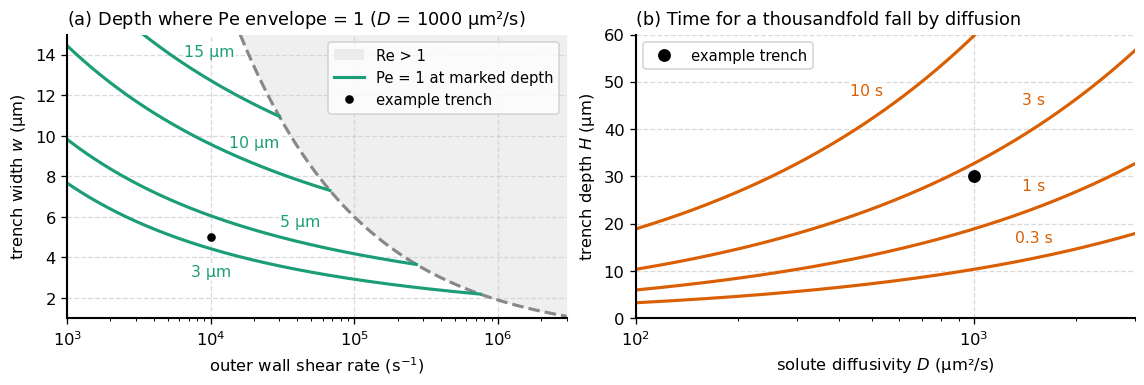

In a microchannel open at both ends, five times the flow cuts the transit time to a fifth. A trench with a closed floor, rinsed by liquid passing across its mouth, responds differently, and this decides which setting is worth changing.

Take the black example: a water-filled trench 5 µm wide and 30 µm deep, with a solute of diffusivity $D=1000\ \mathrm{µm^2/s}$. The curves are model estimates for steady, slow flow.

**What carries over.** In both systems the Péclet number, $\mathrm{Pe}=uw/D$, compares transport by flow at speed $u$ with diffusion across the width $w$. In both, slow flow is linear: double the driving and every local speed doubles.

**What changes.** In the channel, that speed acts along the whole length. In the trench, friction at the side walls makes the envelope of the speed fall as $e^{-4.21s/w}$ with depth $s$, through a stack of counter-rotating eddies. Follow the height $w=5$ µm in panel (a). It meets the 3 µm curve near $6\times10^3\ \mathrm{s^{-1}}$ and the 5 µm curve near $3\times10^4\ \mathrm{s^{-1}}$. The fivefold increase that would cut the channel's transit time to a fifth moves the $\mathrm{Pe}=1$ depth down by only 2 µm.

Keep going right along the same height. The dashed line, where the Reynolds number reaches 1, arrives before the 10 µm curve does. Within the slow-flow range, then, more than two thirds of this trench stays below the $\mathrm{Pe}=1$ depth. Even above that depth, solute must diffuse across closed streamlines to get out.

**Choosing the setting.** The better-matched neighbour is a stagnant dead-end pore, whose clearing time scales as $H^2/D$, with $H$ its depth. Panel (b) applies that rule, assuming a clean mouth and no help from the eddies. For a thousandfold fall in concentration, set the rinse time to the value on the first curve above the black dot.

Does stronger flow justify a shorter rinse? With the flow and the liquid outside included, the calculated decay time is 0.41 s at a shear rate of $10^3\ \mathrm{s^{-1}}$ and 0.29 s at $10^5\ \mathrm{s^{-1}}$. A hundredfold increase in shear saves about 30%. So keep the moderate $10^4\ \mathrm{s^{-1}}$ and control the rinse by time.

For a trench twice as deep, move the dot straight up to the top edge of panel (b) and read the new time there. For a slower-diffusing solute, move it left instead: a tenfold smaller $D$ needs a tenfold longer rinse.

These settings are for a fully wetted trench and a solute that does not stick to the walls. Trapped gas can block the diffusion path, and then the times in panel (b) no longer apply.